# How does the cycled window respond when one thing in the cell changes?

**Question.** A planar NAND cell is programmed by electrons that tunnel from the channel to the floating gate, and erased by electrons that tunnel from the floating gate to the silicon. Cycling leaves a uniform sheet of $N$ trapped electrons per unit area in the tunnel oxide. I change one parameter or condition at a time. What happens to the shifts that cycling causes in the programmed threshold, the erased threshold, the window and its midpoint?

I first derive the shifts for a reference cell. Then I predict each response by reasoning and calculate its size.

## Conventions and premises

I put $x=0$ at the silicon surface and $x=t$ at the floating gate. The oxide permittivity is $\varepsilon$, the sheet sits at $x_c$, and $q>0$ is the elementary charge. I write $\sigma=qN$, so the trapped charge per area is $-\sigma$. The field variable is $F=dV/dx$, positive when the potential rises toward the gate. Control-gate voltages are measured from the silicon well, so a channel erase has a negative voltage $V_E$. The interpoly capacitance $C_{pp}$ is per unit cell area, and I use the length $w=\varepsilon/C_{pp}$.

My premises are these:

- The problem is one-dimensional, both gates are equipotentials, and the interpoly dielectric holds no charge.
- The trapped charge and the floating-gate charge $Q$ stay fixed between the end of a pulse and the read.
- The read finds the threshold at a fixed silicon field $F_r$.
- Band bending and work-function differences add a constant $\phi$ to the control-gate voltage. It has one value each for read, program and erase, and cycling changes none of them.
- Program ends at silicon field $F_P$, and erase ends at floating-gate field $-F_E$, with $F_P,F_E>0$. The pulse voltages $V_P$ and $V_E$ are the same before and after cycling.

The last premise follows from a fixed tunnelling exponent if the sheet lies beyond the point where the electron leaves the barrier. For a triangular barrier of height $B$, the exit distances from the two cathodes are $d_P=B/(qF_P)$ and $d_E=B/(qF_E)$. The condition is therefore

$$d_P<x_c<t-d_E .$$

## The reference result

Gauss's law raises $F$ by $\sigma/\varepsilon$ across the sheet, from $F_s$ on the silicon side to $F_s+\sigma/\varepsilon$ on the gate side. I integrate the field through the tunnel oxide and add the interpoly drop:

$$V=\phi+F_s\,(t+w)+\sigma\left(\frac{t-x_c}{\varepsilon}+\frac1{C_{pp}}\right)-\frac{Q}{C_{pp}} .\qquad (1)$$

I write this once for the end of a pulse and once for the read that follows. The terms in $\sigma$ and $Q$ are the same in both, so subtraction removes them:

$$V_T=V_{\rm pulse}+\phi_{\rm read}-\phi_{\rm pulse}+(F_r-F_s)\,(t+w).\qquad (2)$$

Here $F_s$ is the silicon field at the end of the pulse. The threshold remembers the sheet through that field.

**Program.** The silicon is the cathode, so $F_s=F_P$ with or without the sheet. The programmed threshold does not move.

**Erase.** The floating gate is the cathode, so $F_s+\sigma/\varepsilon=-F_E$. The silicon field is $F_s=-F_E-\sigma/\varepsilon$, more negative by $\sigma/\varepsilon$ than in the uncycled cell. Equation (2) turns this into a rise of the erased threshold:

$$\boxed{S=\frac{\sigma}{\varepsilon}(t+w)=qN\left(\frac t\varepsilon+\frac1{C_{pp}}\right)}\qquad (3)$$

The window, programmed minus erased threshold, closes by $S$. The midpoint rises by $S/2$. The position $x_c$ has dropped out.

**Numbers for a model cell.** I take these assumed parameters: $N=$ 10¹² cm⁻², $t=$ 8 nm, relative permittivity 3.9, $w=$ 7 nm, $B=$ 3 eV, $F_P=$ 1 V/nm, $F_E=$ 1 V/nm and $x_c=$ 4.5 nm. The exit distances are 3 nm for program and 3 nm for erase, so the sheet satisfies the position condition. Equation (3) gives $S=$ 0.696 V and a midpoint rise of 0.348 V.

In each change below, the shifts compare the cycled cell with an uncycled cell of the same construction. Change 6 alone also alters a pulse after cycling, and I state its comparison there.

## Change 1: the sheet moves toward the silicon

**Reasoning.** A trapped electron nearer the silicon has a larger direct effect on the read, which suggests a higher threshold. But the pulse meets the same sheet and stops at a different floating-gate charge. Equation (2) says that the two effects cancel. I predict no change in either threshold as long as the sheet stays between the two exit points.

**Calculation.** I move the sheet by $m=$ 1 nm, to $x_c=$ 3.50 nm. The position condition still holds, so the erased shift stays at 0.696 V and the programmed shift at zero.

What does move is the stored charge. Solving (1) for $Q$ at the two pulse ends gives the changes due to cycling:

$$\Delta Q_P=\sigma\left(1+\frac{t-x_c}{w}\right),\qquad \Delta Q_E=-\sigma\,\frac{x_c}{w}.$$

The cycled cell ends program with fewer electrons on the floating gate, and ends erase with more. Moving the sheet toward the silicon by $m$ makes both charges more positive by $\sigma m/w$. That is 1.43 × 10¹¹ fewer electrons per cm² in each state. This removal offsets the stronger direct effect of the sheet, and the thresholds stay where they were.

## Change 2: a thicker tunnel oxide with the same $N$

**Reasoning.** The erase still needs an extra silicon field of $\sigma/\varepsilon$. That field now acts over a longer path, so the erased shift must grow. The programmed shift stays zero, because the silicon field at the end of program is still $F_P$. The growth is less than proportional to $t$, because $w$ in (3) does not grow.

**Calculation.** With the thickness increased by $\delta t=$ 1 nm,

$$\Delta S=\frac{\sigma\,\delta t}{\varepsilon}.$$

This is 0.0464 V, and the erased shift becomes 0.742 V. The thickness has grown by 12.5 percent and the shift by 6.67 percent. The midpoint shift grows by half of $\Delta S$.

## Change 3: a thicker tunnel oxide with the same volume density

**Reasoning.** Now I hold a different quantity fixed. The trapped electrons fill the region between the two exit points, $d_P<x<t-d_E$, with a uniform density $n$ per volume. Equation (2) holds for any fixed charge profile, since the profile contributes equally to pulse and read. Only the total $N$ sets the field difference between the two faces. A thicker oxide then raises both factors in (3): the path and the number of electrons. I predict the same sign as in change 2 and a larger response.

**Calculation.** The total is $N=n(t-d_P-d_E)$, so

$$S=\frac{qn}{\varepsilon}\,(t-d_P-d_E)(t+w).$$

I choose $n$ so that the original thickness has the reference $N$, which gives 5.00 × 10¹⁸ cm⁻³. After the same increase of 1 nm, the total is 1.50 × 10¹² cm⁻² and the erased shift is 1.11 V. The increase is 0.418 V, against 0.0464 V in change 2. The response to thickness is therefore undefined until I say which trapped density is held.

## Change 4: twice the interpoly capacitance

**Reasoning.** A larger $C_{pp}$ reduces the control-gate voltage needed to carry a given charge across the interpoly dielectric. The erased shift must fall. It cannot fall by half, because the part $\sigma t/\varepsilon$ belongs to the tunnel oxide and does not contain $C_{pp}$. The programmed shift remains zero.

**Calculation.** Doubling $C_{pp}$ halves $w$:

$$\Delta S=-\frac{\sigma}{2C_{pp}}=-\frac{\sigma w}{2\varepsilon}.$$

The erased shift drops by 0.162 V to 0.534 V. For unlimited $C_{pp}$ equation (3) leaves $\sigma t/\varepsilon$, which is 0.371 V here. No interpoly dielectric brings the shift of this cell below that value while $N$, $t$ and $\varepsilon$ are fixed.

## Change 5: the trapped sheet is positive

**Reasoning.** I replace the electrons by the same number of positive elementary charges. The field now falls across the sheet on the way from silicon to gate. At the end of erase the silicon field is less negative than in the uncycled cell, so the erased threshold goes down. The programmed threshold still stays put. The window opens, and its midpoint falls.

One condition needs a check. Beyond the sheet, the field that drives the electron onward is reduced by $\sigma/\varepsilon$. It must keep its sign, or the electron could meet the barrier again.

**Calculation.** The reduction is 0.0464 V/nm, smaller than both $F_P$ and $F_E$, so the condition holds. Replacing $\sigma$ by $-\sigma$ in (3) gives an erased shift of −0.696 V and a midpoint shift of −0.348 V. The window widens by 0.696 V.

## Change 6: a stronger erase pulse after cycling

**Reasoning.** Here I compare the cycled cell under a stronger erase with the uncycled cell under the original erase. The end field $-F_E$ at the floating gate is unchanged. Equation (2) then contains the erase voltage with a coefficient of one: each extra volt of well bias lowers the erased threshold by one volt. The programmed threshold does not respond, since its end field and its pulse are untouched.

**Calculation.** For a step $\delta V$ in the magnitude of $V_E$,

$$\Delta V_{TE}=S-\delta V .$$

A step of 0.5 V leaves an erased shift of 0.196 V. Full recovery needs $\delta V=S$, or 0.696 V. That step restores the window and the midpoint together, because the whole displacement sits in the erased state.

The silicon field at the end of erase is $-F_E-\sigma/\varepsilon$ for any such step. The stronger pulse moves the threshold by removing more electrons from the floating gate, and the final fields in the tunnel oxide do not change.

## Change 7: the sheet enters the program barrier

**Reasoning.** Now I put the sheet at $x_c<d_P$, inside the barrier that an electron crosses during program. A fixed exponent no longer means a fixed silicon field, so I must go back one step and hold the exponent itself. I keep $B$, the tunnelling mass and the energy of the electron unchanged.

For a given silicon field, the barrier beyond the sheet falls more steeply than before. The barrier is thinner, and program reaches the same exponent at a smaller silicon field. By (2), a smaller $F_s$ at the end of program means a higher programmed threshold. The erase barrier lies at the other face and does not contain the sheet, so the erased shift stays at $S$. I predict that the window closes less than in the reference case, while the midpoint rises more.

**Calculation.** The exponent is proportional to

$$\int_0^{x_{\rm exit}}\sqrt{B-qF_sx-\frac{q\sigma}{\varepsilon}(x-x_c)_+}\;dx ,$$

where $(x-x_c)_+$ is zero before the sheet and $x-x_c$ after it. I expand to first order in $\sigma$. The moving end point adds nothing at this order, since the integrand vanishes there. The exponent stays fixed if

$$\delta F_s\int_0^{d_P}\frac{x\,dx}{\sqrt{d_P-x}}+\frac{\sigma}{\varepsilon}\int_{x_c}^{d_P}\frac{(x-x_c)\,dx}{\sqrt{d_P-x}}=0 .$$

The integrals are $\tfrac43d_P^{3/2}$ and $\tfrac43(d_P-x_c)^{3/2}$. Hence

$$\delta F_s=-\frac{\sigma}{\varepsilon}\left(1-\frac{x_c}{d_P}\right)^{3/2},\qquad
\Delta V_{TP}=S\left(1-\frac{x_c}{d_P}\right)^{3/2}.\qquad (4)$$

At $x_c=d_P$ this joins the reference result, with no programmed shift. At the silicon surface it reaches $S$: both thresholds then rise together, and the window does not close.

Equation (4) is plotted here against the sheet position, continued by the zero programmed shift of the reference result beyond $d_P$, with $N=$ 10¹² cm⁻², $t=$ 8 nm, $w=$ 7 nm and $d_P=$ 3 nm held fixed. The gap between the erased and programmed curves is the closure of the window. It grows from zero at the silicon surface to $S$ at $d_P$, while the midpoint shift falls from $S$ to $S/2$, and beyond $d_P$ the position no longer matters.

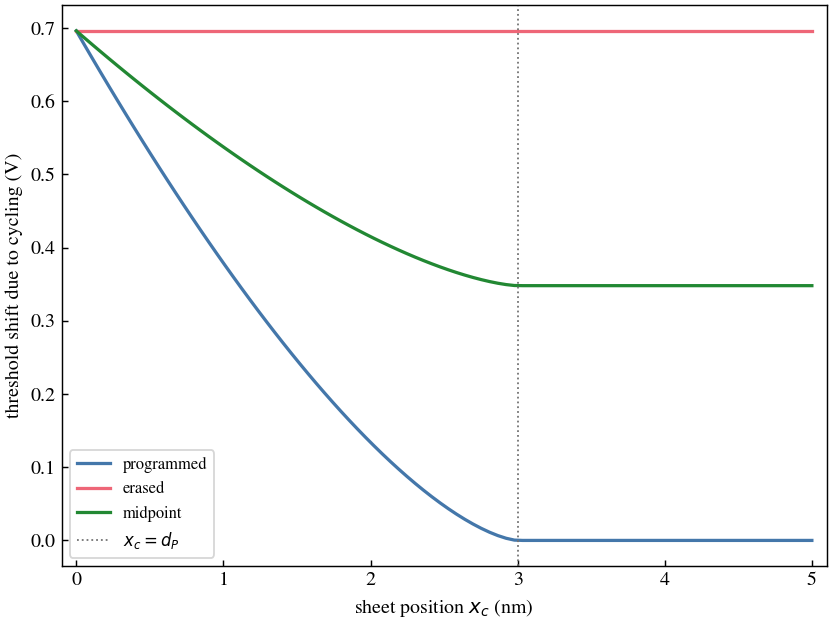

For a finite $\sigma$ I can also solve the condition without expanding. With $y=F_s/F_P$, $r=x_c/d_P$ and $s=\sigma/(\varepsilon F_P)$, the two straight pieces of the barrier integrate to

$$\frac{1-(1-yr)^{3/2}}{y}+\frac{(1-yr)^{3/2}}{y+s}=1,\qquad \Delta V_{TP}=(1-y)F_P(t+w).\qquad (5)$$

For a sheet at 1.5 nm, equation (4) gives a programmed shift of 0.246 V, and the root of (5) gives 0.245 V. With the latter, the window closes by 0.451 V and the midpoint rises by 0.470 V. Both signs agree with the prediction.

## The responses side by side

All entries are shifts in volts for the model cell. Positive closure means a smaller window.

| Condition | Programmed | Erased | Closure | Midpoint |
|---|---|---|---|---|
| Reference | 0 | 0.696 | 0.696 | 0.348 |
| 1. Sheet moved between exit points | 0 | 0.696 | 0.696 | 0.348 |
| 2. Thicker oxide, same $N$ | 0 | 0.742 | 0.742 | 0.371 |
| 3. Thicker oxide, same $n$ | 0 | 1.11 | 1.11 | 0.557 |
| 4. Doubled $C_{pp}$ | 0 | 0.534 | 0.534 | 0.267 |
| 5. Positive sheet | 0 | −0.696 | −0.696 | −0.348 |
| 6. Stronger erase after cycling | 0 | 0.196 | 0.196 | 0.0980 |
| 7. Sheet inside program barrier | 0.245 | 0.696 | 0.451 | 0.470 |

**Answer.** In changes 1 to 6 cycling leaves the programmed threshold where it was, because program ends at the same silicon field with or without the trapped charge. The erased shift follows from the field difference $\sigma/\varepsilon$, the length $t+w$ and any change in the erase voltage after cycling. Change 7 moves the programmed threshold because the sheet alters the barrier through which program takes place. In every row the closure is the erased shift minus the programmed shift, and the midpoint moves by their mean.